\section*{Question: Why is the Child--Langmuir current the largest that an ion extraction gap can carry?}

I want to extract P$^{++}$ ions (mass 30.974 amu) at 60 kV across a planar gap of 15 mm. For cold ions of mass $M$ and charge state $q$ that start at rest in a gap $d$ at voltage $V$, I have been given the largest current density as
\begin{equation}
J_{\mathrm{CL}}=\frac{4\varepsilon_0}{9}\sqrt{\frac{2qe}{M}}\;\frac{V^{3/2}}{d^2}.
\label{eq:CL}
\end{equation}
I can check that a potential drop proportional to $x^{4/3}$ reproduces this. But that choice builds in a zero field at the emitter. I do not see why zero field should give the \emph{largest} current, or how an ion at rest in zero field gets away at all. Can the formula be derived in two independent ways, without putting the zero field in by hand? What does each derivation assume, and what is the limit for my gap?

\section*{Answer}

The emitter field can be left unknown, and its vanishing then comes out as the condition for the largest current. The first derivation below solves Poisson's equation in space and bounds an integral. The second follows an ion in time and bounds a rational function of its transit time. Neither uses a result of the other.

\subsection*{Premises and notation}

Units are SI, $e$ is the elementary charge, $Q=qe>0$ is the ion charge, and $J>0$ is the electrical current density. The premises are these.

\begin{enumerate}
\item The electrodes are infinite parallel planes, and all quantities depend on position through $x$ alone. The emitter at $x=0$ is at potential $V>0$. The extractor at $x=d$ is at potential zero and removes every ion that reaches it.
\item The gap contains one species of ion and no other charges. No ion is created, lost or scattered in the gap.
\item The ions form a continuous charge distribution of density $\rho$. They obey Newton's nonrelativistic law in the electrostatic field of this distribution and of the electrodes, with no magnetic force.
\item Every ion leaves the emitter with zero velocity.
\item The flow is steady, with a single forward velocity $v(x)>0$ at each point $0<x\le d$.
\end{enumerate}

Write $E$ for the $x$ component of the field, $E_0$ for its value at the emitter and $E_d$ for its value at the extractor. If $E_0$ were negative, the field next to the emitter would push an ion at rest back into the surface, contrary to premise 5. Hence $E_0\ge0$. With the abbreviation
\begin{equation}
u=\sqrt{\frac{2QV}{M}},
\label{eq:u}
\end{equation}
the statement to be proved is
\begin{equation}
J\le J_{\mathrm{CL}}=\frac{4}{9}\,\frac{\varepsilon_0Vu}{d^2},
\label{eq:claim}
\end{equation}
together with the existence of a flow that reaches the bound.

\subsection*{Route 1: Poisson's equation in space}

\textbf{The equation for the potential.} Let $\phi(x)$ be the potential and $U(x)=V-\phi(x)$ the drop measured from the emitter. Then $U(0)=0$, $U(d)=V$ and $E=U'$, where a prime means $d/dx$. In a steady flow the continuity equation makes $J$ independent of $x$, and in a static field each ion conserves its energy. Together with Poisson's equation this gives
\begin{equation}
\rho v=J,\qquad \tfrac12Mv^2=QU,\qquad \varepsilon_0U''=\rho .
\label{eq:three}
\end{equation}
Eliminating $\rho$ and $v$ leaves one equation for $U$:
\begin{equation}
U''=\frac{K}{4\sqrt U},\qquad K=\frac{4J}{\varepsilon_0}\sqrt{\frac{M}{2Q}} .
\label{eq:poisson}
\end{equation}
The constant $K$ is proportional to the current density, so a bound on $K$ is a bound on $J$.

\textbf{First integral.} Multiply \eqref{eq:poisson} by $2U'$. The left side becomes the derivative of $U'^2$, and the right side the derivative of $K\sqrt U$. Integration from the emitter gives
\begin{equation}
E^2=E_0^2+K\sqrt U .
\label{eq:first}
\end{equation}
Because $\rho>0$, the field increases with $x$ from $E_0\ge0$ and is positive throughout $0<x\le d$. The drop $U$ is therefore strictly increasing and can serve as the variable of integration, with $dx=dU/E$. Adding up the width of the gap,
\begin{equation}
d=\int_0^V\frac{dU}{\sqrt{E_0^2+K\sqrt U}} .
\label{eq:gap}
\end{equation}
For given $V$ and $d$, this equation ties the current to the emitter field.

\textbf{The bound.} Dropping $E_0^2$ from the denominator cannot decrease the integrand, so
\begin{equation}
d\le\frac{1}{\sqrt K}\int_0^VU^{-1/4}\,dU=\frac{4V^{3/4}}{3\sqrt K}.
\label{eq:ineq}
\end{equation}
Equality holds for $E_0=0$, and the inequality is strict for $E_0>0$. Squaring gives $K\le16V^{3/2}/(9d^2)$, and the definition of $K$ turns this into
\begin{equation}
J=\frac{\varepsilon_0K}{4}\sqrt{\frac{2Q}{M}}\le\frac{4\varepsilon_0}{9}\sqrt{\frac{2Q}{M}}\;\frac{V^{3/2}}{d^2}=J_{\mathrm{CL}} .
\label{eq:result1}
\end{equation}

\textbf{The flow that reaches it.} Set $E_0=0$ and stop the integration at an interior point. Then $x=4U^{3/4}/(3\sqrt K)$. Dividing by the same relation at the extractor gives $U(x)$, and the other quantities follow from \eqref{eq:three}:
\begin{equation}
\begin{aligned}
U&=V\left(\frac xd\right)^{4/3}, &\qquad E&=\frac{4V}{3d}\left(\frac xd\right)^{1/3},\\
v&=u\left(\frac xd\right)^{2/3}, &\qquad \rho&=\frac{4\varepsilon_0V}{9d^2}\left(\frac xd\right)^{-2/3}.
\end{aligned}
\label{eq:profiles}
\end{equation}
The product $\rho v$ equals $J_{\mathrm{CL}}$ at every $x$, so the bound is attained. The density diverges at the emitter, but the divergence is integrable, and the gap holds a finite charge per unit area, $4\varepsilon_0V/(3d)$.

\textbf{Smaller currents.} Fix a current with $0<J<J_{\mathrm{CL}}$. The integral in \eqref{eq:gap} decreases continuously and strictly as $E_0$ grows. It exceeds $d$ at $E_0=0$ and is less than $d$ at $E_0=V/d$. Each such current thus has one steady flow, with an emitter field between zero and the empty-gap value $V/d$.

To evaluate the integral, use $E$ as the variable. By \eqref{eq:first}, $U=(E^2-E_0^2)^2/K^2$, so that $dU/E=4(E^2-E_0^2)\,dE/K^2$ and
\begin{equation}
d=\frac{4}{K^2}\int_{E_0}^{E_d}(E^2-E_0^2)\,dE=\frac{4(E_d-E_0)^2(E_d+2E_0)}{3K^2}.
\label{eq:gapE}
\end{equation}
At the extractor, \eqref{eq:first} reads $E_d^2-E_0^2=K\sqrt V$. Use this to eliminate $K$ from \eqref{eq:gapE}, and also rewrite it in terms of $J/J_{\mathrm{CL}}$:
\begin{equation}
\frac{4V}{3d}\,\frac{E_d+2E_0}{(E_d+E_0)^2}=1,\qquad
E_d^2-E_0^2=\frac{16}{9}\,\frac{J}{J_{\mathrm{CL}}}\left(\frac Vd\right)^2 .
\label{eq:pair}
\end{equation}
These two relations fix both electrode fields for any current up to the limit.

\subsection*{Route 2: one ion followed in time}

\textbf{The field at a moving ion.} Start again from the premises. Divide the beam into thin sheets parallel to the electrodes, and let $t$ be the age of a sheet, the time since it left the emitter. In a steady flow all sheets follow the same trajectory $x(t)$, and since they move forward, an older sheet lies farther out than a younger one. No sheet overtakes another.

The charge between the emitter and a sheet of age $t$ is therefore the charge emitted after that sheet, which is $Jt$ per unit area. Apply Gauss's law to a box with one face just outside the emitter and the other at the sheet:
\begin{equation}
E(t)=E_0+\frac{Jt}{\varepsilon_0}.
\label{eq:gauss}
\end{equation}
The field acting on an ion rises linearly with its age, however the charge behind it is distributed in space.

\textbf{The trajectory.} With a dot for $d/dt$, Newton's law becomes
\begin{equation}
\ddot x=a+bt,\qquad a=\frac{QE_0}{M},\qquad b=\frac{QJ}{\varepsilon_0M}.
\label{eq:newton}
\end{equation}
The right side is a known function of time. Two integrations from rest at $x=0$ give
\begin{equation}
\dot x=at+\tfrac12bt^2,\qquad x=\tfrac12at^2+\tfrac16bt^3 .
\label{eq:traj}
\end{equation}

\textbf{The conditions at the extractor.} Let $\tau$ be the transit time, so that $x(\tau)=d$. The voltage is the integral of the field across the gap at one instant. At any instant the gap is filled by sheets of all ages from $0$ to $\tau$, so this integral can be taken over age:
\begin{equation}
V=\int_0^\tau E(t)\,\dot x\,dt=\frac MQ\int_0^\tau\ddot x\,\dot x\,dt=\frac{M}{2Q}\,\dot x(\tau)^2 .
\label{eq:volt}
\end{equation}
Hence $\dot x(\tau)=u$, and the two conditions at the extractor are
\begin{equation}
a\tau+\tfrac12b\tau^2=u,\qquad \tfrac12a\tau^2+\tfrac16b\tau^3=d .
\label{eq:ends}
\end{equation}
They are linear in $a$ and $b$. Multiplying the first by $\tau/2$ and subtracting the second gives $b\tau^3/12=u\tau/2-d$. Substitution into the first then gives $a$:
\begin{equation}
b=\frac{6(u\tau-2d)}{\tau^3},\qquad a=\frac{2(3d-u\tau)}{\tau^2}.
\label{eq:ab}
\end{equation}

\textbf{All flows in terms of the transit time.} Define the dimensionless transit time $s=u\tau/d$. Convert $a$ and $b$ back to $E_0$ and $J$ with \eqref{eq:newton} and \eqref{eq:u}, and obtain $E_d$ from \eqref{eq:gauss} at $t=\tau$:
\begin{equation}
J=\frac{12\varepsilon_0Vu}{d^2}\,\frac{s-2}{s^3},\qquad
E_0=\frac{4V}{d}\,\frac{3-s}{s^2},\qquad
E_d=\frac{4V}{d}\,\frac{2s-3}{s^2}.
\label{eq:family}
\end{equation}
A positive current requires $s>2$, and $E_0\ge0$ requires $s\le3$. The end $s\to2$ is the empty gap, with no current, a uniform field $V/d$ and the transit time $2d/u$ of uniform acceleration.

\textbf{The bound.} The current depends on $s$ through $(s-2)/s^3$, whose derivative $2(3-s)/s^4$ is positive for $s<3$ and vanishes at $s=3$, where the function equals $1/27$. That this is the global maximum follows from the factorisation
\begin{equation}
\frac1{27}-\frac{s-2}{s^3}=\frac{(s-3)^2(s+6)}{27s^3}\ge0\qquad(s>0).
\label{eq:factor}
\end{equation}
Therefore
\begin{equation}
J\le\frac{12}{27}\,\frac{\varepsilon_0Vu}{d^2}=\frac{4\varepsilon_0}{9}\sqrt{\frac{2Q}{M}}\;\frac{V^{3/2}}{d^2}=J_{\mathrm{CL}},
\label{eq:result2}
\end{equation}
with equality at $s=3$. The maximisation made no use of the emitter field. Inserting $s=3$ into \eqref{eq:family} now yields $E_0=0$ as a result.

The dimensionless transit time $s$ is varied in the figure, which shows the current density and the two electrode fields of \eqref{eq:family} at fixed $V$ and $d$, in units of $J_{\mathrm{CL}}$ and $V/d$. Starting from the empty gap at the left, the current rises and reaches its maximum exactly where the emitter field has fallen to zero. To the right of the marked limit the formulas require a negative emitter field, so that part of the curves describes no flow of ions starting at rest.

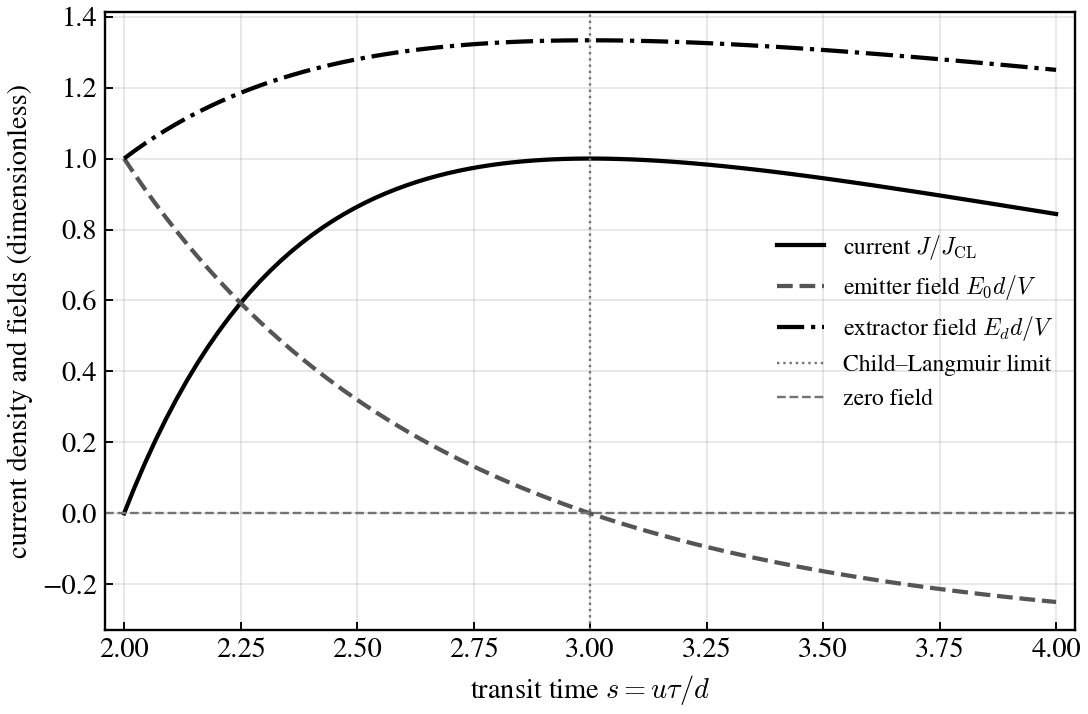

The factor $4/9$ splits into two parts. At the limit the gap holds the charge $J\tau=\varepsilon_0(E_d-E_0)$ per unit area, which is $4/3$ of the charge $\varepsilon_0V/d$ on the emitter of the empty gap. This charge is replaced once in every transit time $\tau=3d/u$, which supplies the factor $1/3$.

\textbf{How the ion gets away.} At the limit $a=0$, and the trajectory is
\begin{equation}
x=d\left(\frac t\tau\right)^3,\qquad \tau=\frac{3d}{u}.
\label{eq:cubic}
\end{equation}
The acceleration vanishes at the instant of departure, but it then grows as $bt$, because the ions emitted later lie behind the ion and repel it. This motion is also the limit of the flows with $s<3$, in each of which a positive field pulls the ion off the surface. As that field tends to zero, the transit time tends to the finite value $3d/u$, which is $3/2$ of its value in the empty gap.

\subsection*{Agreement below the limit, and the numbers for your gap}

The two routes agree for every allowed current. From \eqref{eq:family},
\begin{equation}
E_d+E_0=\frac{4V}{sd},\qquad E_d+2E_0=\frac{12V}{s^2d},\qquad E_d-E_0=\frac{12V(s-2)}{s^2d}.
\label{eq:sums}
\end{equation}
The first two expressions satisfy the first relation of \eqref{eq:pair} identically in $s$. The product of the first and third is $48(V/d)^2(s-2)/s^3$, and this is the second relation of \eqref{eq:pair}, since $J/J_{\mathrm{CL}}=27(s-2)/s^3$.

For P$^{++}$, with $q=2$, at 60 kV across 15 mm, the ions arrive with an energy of 120 keV and a speed $u$ of 865 km/s. The limit $J_{\mathrm{CL}}$ is 90.7 mA/cm$^2$. At that current the transit takes 52.0 ns and the gap holds a charge of 4.72 nC/cm$^2$.

In the table, the route 1 emitter field is the solution of \eqref{eq:pair}. The route 2 field and the transit time come from solving the first equation of \eqref{eq:family} for $s$. The first row is the empty gap.

\begin{center}
\begin{tabular}{ccccc}
\hline
$J/J_{\mathrm{CL}}$ & $J$ & $E_0$, route 1 & $E_0$, route 2 & $\tau$\\
 & (mA/cm$^2$) & (kV/mm) & (kV/mm) & (ns)\\
\hline
0 & 0 & 4 & 4 & 34.7\\
1/4 & 22.7 & 3.38 & 3.38 & 36.1\\
1/2 & 45.4 & 2.67 & 2.67 & 38.1\\
3/4 & 68.1 & 1.80 & 1.80 & 41.1\\
1 & 90.7 & 0 & 0 & 52.0\\
\hline
\end{tabular}
\end{center}

While the emitter field falls to zero, the extractor field rises from 4 to 5.33 kV/mm. For a source that supplies less than $J_{\mathrm{CL}}$ there is a steady flow that carries the whole supply. For a larger supply, no flow satisfying the five premises carries all of it.

\subsection*{What route 1 assumes}

Route 1 needs the charge density to be a known function of the local potential drop, and it needs the field to keep one sign, so that $U$ can replace $x$ in \eqref{eq:gap}. It makes no use of the order in which ions travel, and its inequality does not depend on the particular form of $v(U)$. Premise 2 and premise 3 can each be relaxed on this route.

\textbf{Several species.} Let species $k$, with mass $M_k$ and charge $Q_k$, start at rest and carry a fixed fraction $f_k$ of the total current $J$. The densities add, giving $\rho=J\sum_kf_k\sqrt{M_k/(2Q_kU)}$. This has the same dependence on $U$ as before, so \eqref{eq:poisson} holds with a redefined $K$, and the same steps give
\begin{equation}
J\le\frac{4\varepsilon_0V^{3/2}}{9d^2}\left(\sum_kf_k\sqrt{\frac{M_k}{2Q_k}}\right)^{-1}.
\label{eq:mix}
\end{equation}
Take a model beam in which P$^{++}$ carries an assumed fraction $f$ of 0.2 of the current and P$^+$, taken to have the same mass, carries the rest. The total limit is the pure P$^{++}$ value divided by $f+\sqrt2\,(1-f)$. For this model it is 68.2 mA/cm$^2$, of which P$^{++}$ carries 13.6 mA/cm$^2$.

\textbf{Relativistic motion.} Return to one species, keep the force electrostatic, and let $p$ be the ion momentum. The work done on an ion is $Q\,dU=v\,dp$, and Poisson's equation gives $\varepsilon_0E\,dE=\rho\,dU=J\,dp/Q$. Thus \eqref{eq:first} becomes $E^2=E_0^2+2Jp/(\varepsilon_0Q)$, and dropping $E_0^2$ in the gap integral gives
\begin{equation}
J\le\frac{\varepsilon_0Q}{2d^2}\left(\int_0^V\frac{dU}{\sqrt{p(U)}}\right)^2,\qquad
p^2=2MQU\left(1+\frac{QU}{2Mc^2}\right).
\label{eq:rel}
\end{equation}
Put $\eta=QV/(Mc^2)$, with $c$ the speed of light. To first order in $\eta$, the integrand is its nonrelativistic form, proportional to $U^{-1/4}$, times $1-\frac{\eta}{8}\,\frac{U}{V}$. The mean of $U/V$ with weight $U^{-1/4}$ is $3/7$, so the integral is multiplied by $1-3\eta/56$ and the limit by $1-3\eta/28$. For your gap the limit is lowered by 0.45 parts per million.

\subsection*{What route 2 assumes}

Route 2 needs the ions to keep their order, because that is what makes the charge behind an ion equal to $Jt$. In the mixed beam above, a P$^{++}$ ion moves $\sqrt2$ times as fast as a P$^+$ ion at the same place and overtakes ions emitted earlier, so the argument for \eqref{eq:gauss} does not apply there. The route also needs momentum proportional to velocity, which makes the trajectory a cubic and the conditions \eqref{eq:ends} linear. It does not need the field to keep one sign, so premise 4 can be relaxed on this route.

\textbf{A common launch speed.} Let all ions enter with speed $v_0>0$. Equations \eqref{eq:gauss} and \eqref{eq:newton} are unchanged, while the velocity and position in \eqref{eq:traj} gain the terms $v_0$ and $v_0t$. The voltage integral gives the exit speed $u_1=\sqrt{u^2+v_0^2}$, and the conditions at the extractor have the solution
\begin{equation}
b=\frac{6\,[(u_1+v_0)\tau-2d]}{\tau^3},\qquad a=\frac{2\,[3d-(u_1+2v_0)\tau]}{\tau^2}.
\label{eq:ablaunch}
\end{equation}
The expression for $b$ is that of \eqref{eq:ab} with $u_1+v_0$ in place of $u$. Its maximum is therefore $2(u_1+v_0)^3/(9d^2)$, reached at $\tau=3d/(u_1+v_0)$. In terms of the launch energy $W_0=Mv_0^2/2$,
\begin{equation}
J\le J_{\mathrm{CL}}\left(\sqrt{1+w}+\sqrt w\right)^3,\qquad w=\frac{W_0}{QV}.
\label{eq:launch}
\end{equation}
At this maximum $a=-2v_0/\tau$, so the emitter field is negative and the ions slow down at first. Their least speed is $v_0-a^2/(2b)=u_1v_0/(u_1+v_0)$, which is positive, so the flow still satisfies premise 5. The field changes sign inside the gap, which the change of variable in \eqref{eq:gap} did not allow.

For an assumed launch energy of 5 eV, the limit of this model exceeds $J_{\mathrm{CL}}$ by 2.0 percent. The negative value of $a$ also shows that the coincidence of largest current with zero emitter field is a consequence of starting at rest.

\subsection*{What both routes assume}

Both use the planar geometry to reduce Gauss's law to one dimension, in differential form in \eqref{eq:three} and in integral form in \eqref{eq:gauss}. Both take the ions to be the sole charge in the gap and the mean electrostatic field to be the sole cause of their acceleration.

Both also use steadiness. In route 1 it makes $J$ uniform and lets each ion conserve its energy in a static potential. In route 2 it makes $E_0$ and $J$ constant during a flight, and it lets the history of one ion stand for the instantaneous field across the gap in \eqref{eq:volt}. Equation \eqref{eq:CL} is thus the largest current density among steady, planar, collisionless, nonrelativistic flows of one ion species starting at rest.